# Why is the constrained-RPA interaction the Hubbard $U$, and why does it lie between $W$ and $v$?

In the constrained random-phase approximation (cRPA) one removes the transitions inside the correlated bands from the polarisation and calls the partly screened interaction $U(\omega)$. The removed transitions screen too, so why may I drop them? Why not put the fully screened $W$ into the Hubbard model? I would also like to see why $U$ returns to the bare Coulomb interaction at high frequency, under what conditions $W<U<v$ holds, and how this works out for a $t_{2g}$ model of SrVO₃.

---

## Answer

The removed transitions come back when the model is solved. Screening by the remaining transitions, followed by screening inside the target bands, reproduces the full RPA interaction. Problems 1 to 6 prove this and derive the limits of $U$; Problems 7 and 8 apply it to the $t_{2g}$ model.

**Premises and conventions.** The reference system consists of independent electrons at zero temperature, with spin degeneracy and time-reversal symmetry. It has finitely many orbitals, each either filled or empty, and every empty level lies above every filled one. Kernels such as $v(\mathbf r,\mathbf r')$ are matrices in a finite orthonormal basis that spans the orbital products. The bare interaction $v$ is Hermitian and positive definite.

Frequencies are given as energies ($\hbar=1$). The complex frequency $z$ equals $\omega$ on the real axis, away from poles, and $i\nu$ on the imaginary axis. The polarisation $P$ is the induced density per unit of total potential energy, $\delta n=P\,\delta V$. A transition $t$ from a filled orbital $\psi_i$ to an empty orbital $\psi_j$ has the energy $\Delta_t>0$ and the transition density $\rho_t=\psi_i^*\psi_j$. First-order perturbation theory gives the independent-particle polarisation

$$P(z)=2\sum_t\left[\frac{1}{z-\Delta_t}-\frac{1}{z+\Delta_t}\right]\rho_t\rho_t^\dagger=\sum_t\frac{4\Delta_t}{z^2-\Delta_t^2}\,\rho_t\rho_t^\dagger ,\tag{1}$$

where the factor 2 counts spin. The RPA screened interaction is defined by

$$W=v+vPW,\qquad\text{that is,}\qquad W=[1-vP]^{-1}v .\tag{2}$$

The target space, labelled $d$, is spanned by a chosen set of the orbitals $\psi$. Each orbital therefore lies either inside it or in the orthogonal rest, labelled $r$.

### Problem 1. Split the polarisation

*Separate the transitions inside the target from all others. Find the sign of each part on the imaginary axis and its behaviour at large $|z|$.*

**Solution.** Let $P_d$ be the part of the sum (1) in which both orbitals belong to the target. Let $P_r$ contain the transitions $r\to r$, $r\to d$ and $d\to r$. Every transition is counted once, so

$$P=P_d+P_r .$$

At $z=i\nu$ the coefficient of each term is $-4\Delta_t/(\nu^2+\Delta_t^2)$. For any vector $b$,

$$b^\dagger P_r(i\nu)\,b=-\sum_{t\in r}\frac{4\Delta_t}{\nu^2+\Delta_t^2}\,|\rho_t^\dagger b|^2\le 0 ,\tag{3}$$

where $t\in r$ denotes the transitions kept in $P_r$. The same argument applies to $P_d$. Both parts are thus Hermitian and negative semidefinite on the imaginary axis, including the static point $\nu=0$.

When $|z|$ exceeds the largest transition energy, each denominator can be expanded in $\Delta_t^2/z^2$:

$$P_r(z)=\frac{M_r}{z^2}+O(z^{-4}),\qquad M_r=\sum_{t\in r}4\Delta_t\,\rho_t\rho_t^\dagger .\tag{4}$$

### Problem 2. Factorise the screening

*Define the partly screened interaction*

$$W_r(z)=[1-vP_r(z)]^{-1}v .\tag{5}$$

*Express $W$ through $W_r$ and $P_d$ at any frequency where $1-vP$ and $1-vP_r$ are invertible. Do not assume that the matrices commute.*

**Solution.** Equation (5) says $v=(1-vP_r)W_r$. Insert this for the $v$ that multiplies $P_d$ in the dielectric matrix:

$$1-vP=(1-vP_r)-(1-vP_r)W_rP_d=(1-vP_r)(1-W_rP_d).$$

Taking determinants shows that the last factor is invertible too. The inverse of a product is the product of the inverses in reverse order, so

$$W=[1-W_rP_d]^{-1}[1-vP_r]^{-1}v ,$$

and with (5)

$$\boxed{\,W=[1-W_rP_d]^{-1}W_r\,}\tag{6}$$

No expansion in $P_d$ or $P_r$ was made, so (6) is an exact identity within the RPA. It has the form of (2), with $W_r$ in the place of $v$ and $P_d$ in the place of $P$.

The second dielectric factor has to contain $W_r$. With $v$ in its place the product would be

$$(1-vP_r)(1-vP_d)=1-vP+vP_r\,vP_d ,$$

which differs from the RPA dielectric matrix by the last term.

### Problem 3. Identify the bare interaction of the target model

*Let real orthonormal Wannier orbitals $\phi_m$ span the target, with $m$ labelling site and orbital. Find the interaction that a model built on these orbitals must have for its own RPA to reproduce the matrix elements of the full $W$.*

**Solution.** Expand the target orbitals as $\psi_i=\sum_m c_{mi}\phi_m$. A transition density inside the target is then a combination of the products $\phi_m\phi_n$:

$$\rho_t=Bx_t,\qquad (x_t)_{mn}=c_{mi}^*c_{nj},$$

where $B$ is the matrix whose columns are these products. It follows that

$$P_d=B\,\Pi\,B^\dagger,\qquad \Pi(z)=\sum_{t\in d}\frac{4\Delta_t}{z^2-\Delta_t^2}\,x_tx_t^\dagger .\tag{7}$$

The matrix $\Pi$ is fixed by the one-particle Hamiltonian of the target and its filling: it is the polarisation of the model. Define $\mathsf W=B^\dagger WB$ and $\mathsf U=B^\dagger W_rB$, or in full

$$\mathsf U_{mn,pq}(z)=\iint \phi_m(\mathbf r)\phi_n(\mathbf r)\,W_r(\mathbf r,\mathbf r';z)\,\phi_p(\mathbf r')\phi_q(\mathbf r')\,d^3r\,d^3r' .$$

Write (6) as $W=W_r+W_rB\,\Pi\,B^\dagger W$, and multiply by $B^\dagger$ from the left and by $B$ from the right. The equation closes within the target:

$$\mathsf W=\mathsf U+\mathsf U\,\Pi\,\mathsf W,\qquad \mathsf W=[1-\mathsf U\Pi]^{-1}\mathsf U .\tag{8}$$

The inverse exists because Sylvester's determinant identity gives $\det(1-\mathsf U\Pi)=\det(1-W_rP_d)$.

A model with polarisation $\Pi$ and bare interaction $\mathsf X$ reproduces $\mathsf W$ in the RPA if $\mathsf W=\mathsf X(1+\Pi\mathsf W)$. By (8), $1+\Pi\mathsf W=[1-\Pi\mathsf U]^{-1}$ is invertible, so the solution is unique, and it is $\mathsf X=\mathsf U$. In this sense $\mathsf U$ is the bare interaction of the target model. Its diagonal element for the density $b_d=\phi_d^2$ of one Wannier orbital is the Hubbard parameter

$$\boxed{\,U(z)=\langle dd|W_r(z)|dd\rangle=b_d^\dagger W_r(z)\,b_d\,}\tag{9}$$

The elements $v_{dd}$ and $W_{dd}$ are defined in the same way from $v$ and $W$.

Suppose that $\mathsf W$ were used as the bare interaction instead. From (8), $1-\mathsf W\Pi=[1-\mathsf U\Pi]^{-1}(1-2\mathsf U\Pi)$, so the RPA of that model would return

$$[1-\mathsf W\Pi]^{-1}\mathsf W=[1-2\,\mathsf U\Pi]^{-1}\mathsf U .\tag{10}$$

The target polarisation would be counted twice.

### Problem 4. Take the high-frequency limit

*Show that $U(z)\to v_{dd}$ for $|z|\to\infty$, and find the leading correction.*

**Solution.** By (4) the norm of $vP_r$ falls below 1 at sufficiently large $|z|$. The geometric series for (5) then converges:

$$W_r=v+vP_rv+vP_rvP_rv+\dots=v+\frac{vM_rv}{z^2}+O(z^{-4}).$$

Taking the matrix element (9) gives

$$U(z)=v_{dd}+\frac{C}{z^2}+O(z^{-4}),\qquad C=\sum_{t\in r}4\Delta_t\,|\rho_t^\dagger v\,b_d|^2\ge0 .\tag{11}$$

Hence $U$ tends to the bare $v_{dd}$. The coefficient $C$ is positive as soon as one transition of the rest has a nonzero Coulomb coupling to the density $b_d$. In that case the limit is approached from below on the imaginary axis, where $z^2=-\nu^2$, and from above on the real axis.

### Problem 5. Order the three interactions

*(a) Prove $W<U<v$ for a static scalar model with $v>0$, $P_r<0$ and $P_d<0$. (b) Find the corresponding statement for matrices on the imaginary axis.*

**Solution.** (a) For scalars $U=W_r$. The reciprocals of (5) and (6) are

$$\frac1U=\frac1v+|P_r|,\qquad \frac1W=\frac1U+|P_d| .$$

Each stage of screening adds a positive amount to the reciprocal interaction, so

$$\boxed{\,0<W<U<v\,}\tag{12}$$

(b) Let $A$ be positive definite and $Q$ positive semidefinite. Then $A'=(A^{-1}+Q)^{-1}$ exists and is positive definite. Multiplying $A'^{-1}-A^{-1}=Q$ by $A'$ on one side and by $A$ on the other gives $A-A'=A'QA=AQA'$. Substituting $A=A'+AQA'$ into $A'QA$ yields

$$A-A'=A'\,(Q+QAQ)\,A' ,\tag{13}$$

which is positive semidefinite.

By (3) this applies with $A=v$ and $Q=-P_r(i\nu)$, for which $A'=W_r$. It applies again with $A=W_r$ and $Q=-P_d(i\nu)$, for which $A'=W$. The inverses required in Problem 2 therefore exist along the whole imaginary axis, and

$$0<W_{dd}(i\nu)\le U(i\nu)\le v_{dd} .\tag{14}$$

According to (13), each of the last two inequalities is strict when $QA'b_d\neq0$ at the corresponding stage.

Equation (13) has two further consequences. First, every term of $-P_r(i\nu)$ shrinks as $\nu\ge0$ grows, so $U(i\nu)$ is a nondecreasing function of $\nu$. Second, enlarging the target removes terms from $-P_r$, so at fixed $\phi_d$ it cannot lower $U(i\nu)$. A value of $U$ thus belongs to a specified target space.

### Problem 6. Solve a scalar model with one pole

*Let the rest consist of one transition of energy $\Delta$ and weight $g>0$, so that $P_r=4g\Delta/(z^2-\Delta^2)$. Find $U(z)$ and decide whether $0<U<v$ extends to real frequencies.*

**Solution.** Equation (5) gives

$$U(z)=v\,\frac{z^2-\Delta^2}{z^2-\Omega^2},\qquad \Omega^2=\Delta^2+4gv\Delta .\tag{15}$$

The pole $\Omega$ is the zero of the dielectric function $1-vP_r$. The static value is $U(0)=v\Delta^2/\Omega^2$, and subtracting $v$ from (15) leads to

$$U(z)=v+[v-U(0)]\,\frac{\Omega^2}{z^2-\Omega^2} .\tag{16}$$

The coefficient of $1/z^2$ at large $|z|$ is $[v-U(0)]\Omega^2=4g\Delta v^2$, in agreement with (11).

On the real axis, (15) is negative for $\Delta<\omega<\Omega$ and exceeds $v$ for $\omega>\Omega$. The bounds $0<U<v$ therefore do not extend to all real frequencies.

### Problem 7. Find the polarisation of a $t_{2g}$ model of SrVO₃

*Define the model as follows. Formal charges Sr²⁺ and O²⁻ leave one $d$ electron per vanadium site. It occupies three equivalent orbitals $xy$, $yz$ and $zx$, which form the target. There is no hopping between different orbitals, and each band has a flat density of states of assumed width $D$ = 2.5 eV. Find the static on-site block of $\Pi$ between the three orbital densities $\phi_m^2$.*

**Solution.** One electron in six spin-orbitals fills each band to the fraction $f=1/6$.

On a lattice of $N$ sites, a Bloch state has the amplitude $N^{-1/2}$ on the Wannier orbital at the origin. A transition within band $m$ therefore has the coefficient $1/N$ on the density $\phi_m^2$ of that site, and zero on the other two densities. A transition between different bands has zero coefficient on all three. The block is thus $\Pi_0$ times the unit matrix, and (7) at $z=0$ gives

$$\Pi_0=-\frac{4}{N^2}\sum_{\mathbf k\ \text{filled}}\ \sum_{\mathbf k'\ \text{empty}}\frac{1}{\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k}} .$$

For $N\to\infty$ each sum becomes an energy integral with density $N/D$. Let $x$ be the distance of the filled level below the Fermi energy and $y$ that of the empty level above it:

$$\Pi_0=-\frac{4}{D^2}\int_0^{fD}\!dx\int_0^{(1-f)D}\!\frac{dy}{x+y}=-\frac{4}{D^2}\int_0^{fD}\ln\frac{x+(1-f)D}{x}\,dx .$$

With the antiderivative $x\ln x-x$ of the logarithm, the linear terms and the terms in $\ln D$ cancel, leaving

$$\Pi_0=-\frac{4s}{D},\qquad s=-f\ln f-(1-f)\ln(1-f) .\tag{17}$$

Here $s$ = 0.451 and $\Pi_0$ = −0.721 eV⁻¹.

### Problem 8. Compute $U$ and $W$ for the $t_{2g}$ model

*Truncate all kernels to the three orbital densities of one site. Take the assumed bare integrals $v_{dd}$ = 16 eV within one orbital and $v'$ = 15 eV between different orbitals. Let the rest couple to the total charge of the site through one pole,*

$$\mathsf P_r(z)=\frac{4g\Delta}{z^2-\Delta^2}\,\mathsf E ,$$

*with assumed values $\Delta$ = 7 eV and $g$ = 0.15. Here $\mathsf E$ is the $3\times3$ matrix with all entries $1/3$. Find $U(z)$ and the static $W_{dd}$, and verify the factorisation. The results rest on these assumed parameters and are those of the model, not of the material.*

**Solution.** The matrix $\mathsf E$ projects onto the total charge (channel $c$). Its complement $1-\mathsf E$ projects onto the two differences of orbital occupations (channel $o$). Every matrix in the problem has the form $X_c\mathsf E+X_o(1-\mathsf E)$, with diagonal and off-diagonal elements

$$X_{dd}=\frac{X_c+2X_o}{3},\qquad X'=\frac{X_c-X_o}{3} .\tag{18}$$

Each channel is therefore a scalar problem. The bare interactions are $v_c=v_{dd}+2v'$ and $v_o=v_{dd}-v'$.

**Screening by the rest.** The charge channel is the model of Problem 6 with $v=v_c$. Its pole lies at $\Omega=\sqrt{\Delta^2+4gv_c\Delta}$ = 15.6 eV, and $U_c(0)=v_c\Delta^2/\Omega^2$. In the orbital channel $\mathsf P_r$ vanishes, so $U_o=v_o$.

**Screening by the target.** Equation (8) gives $W_c=U_c/(1-U_c\Pi_0)$ and $W_o=U_o/(1-U_o\Pi_0)$ at $z=0$. With (18), the static interactions are:

| Element | bare $v$ (eV) | cRPA $U$ (eV) | full RPA $W$ (eV) |
|---|---|---|---|
| charge channel | 46 | 9.31 | 1.21 |
| orbital channel | 1 | 1 | 0.581 |
| same orbital | 16.0 | 3.77 | 0.790 |
| different orbitals | 15.0 | 2.77 | 0.209 |

**Check of the factorisation.** In the charge channel the static polarisation of the rest is $-4g/\Delta$. The two dielectric factors are $1+4gv_c/\Delta$ = 4.94 and $1-U_c\Pi_0$ = 7.71, with the product 38.1. Screening in one step gives the same number, $1+v_c(4g/\Delta-\Pi_0)$ = 38.1.

**Frequency dependence.** Since $U_o$ is constant, (16) and (18) combine to

$$U(z)=v_{dd}+[v_{dd}-U(0)]\,\frac{\Omega^2}{z^2-\Omega^2} .$$

The coefficient in (11) is $C=4g\Delta v_c^2/3$ = 2962 eV³. On the two axes the function takes these values:

| $\nu$ or $\omega$ (eV) | $U(i\nu)$ (eV) | $U(\omega)$ (eV) |
|---|---|---|
| 0 | 3.77 | 3.77 |
| 5 | 4.91 | 2.36 |
| 10 | 7.34 | −4.83 |
| 20 | 11.4 | 34.8 |
| 100 | 15.7 | 16.3 |

On the imaginary axis $U$ rises monotonically towards $v_{dd}$, as Problem 5 requires. On the real axis it turns negative below the pole and approaches $v_{dd}$ from above beyond it.

The ordering (14) can be followed along the imaginary axis in the figure, which shows $U(i\nu)$ and $W_{dd}(i\nu)$ for $D$ = 2.5 eV, $\Delta$ = 7 eV and $g$ = 0.15, with $\Pi(i\nu)$ obtained from (7) for the bands of Problem 7. The gap between the two curves is the screening by the $t_{2g}$ transitions, which fades for $\nu$ well above the band width. The gap between $U$ and $v_{dd}$ = 16 eV is the screening by the rest, which has fallen to half its static value at $\nu=\Omega$ = 15.6 eV.

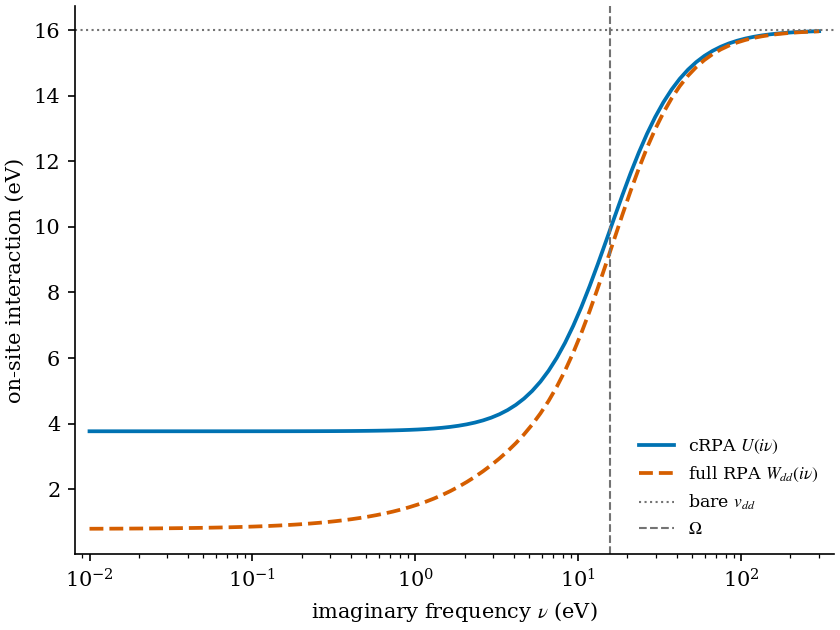

**Result.** The static on-site interactions of the model obey $W_{dd}<U(0)<v_{dd}$, with the values 0.790 eV, 3.77 eV and 16 eV. The interaction that belongs in the $t_{2g}$ model is $\mathsf U$, whose static diagonal element exceeds the band width: $U(0)/D$ = 1.51. Solving that model in the RPA returns $W_{dd}$ = 0.790 eV. Starting from $\mathsf W$ instead would count the $t_{2g}$ screening twice and, by (10), return 0.488 eV.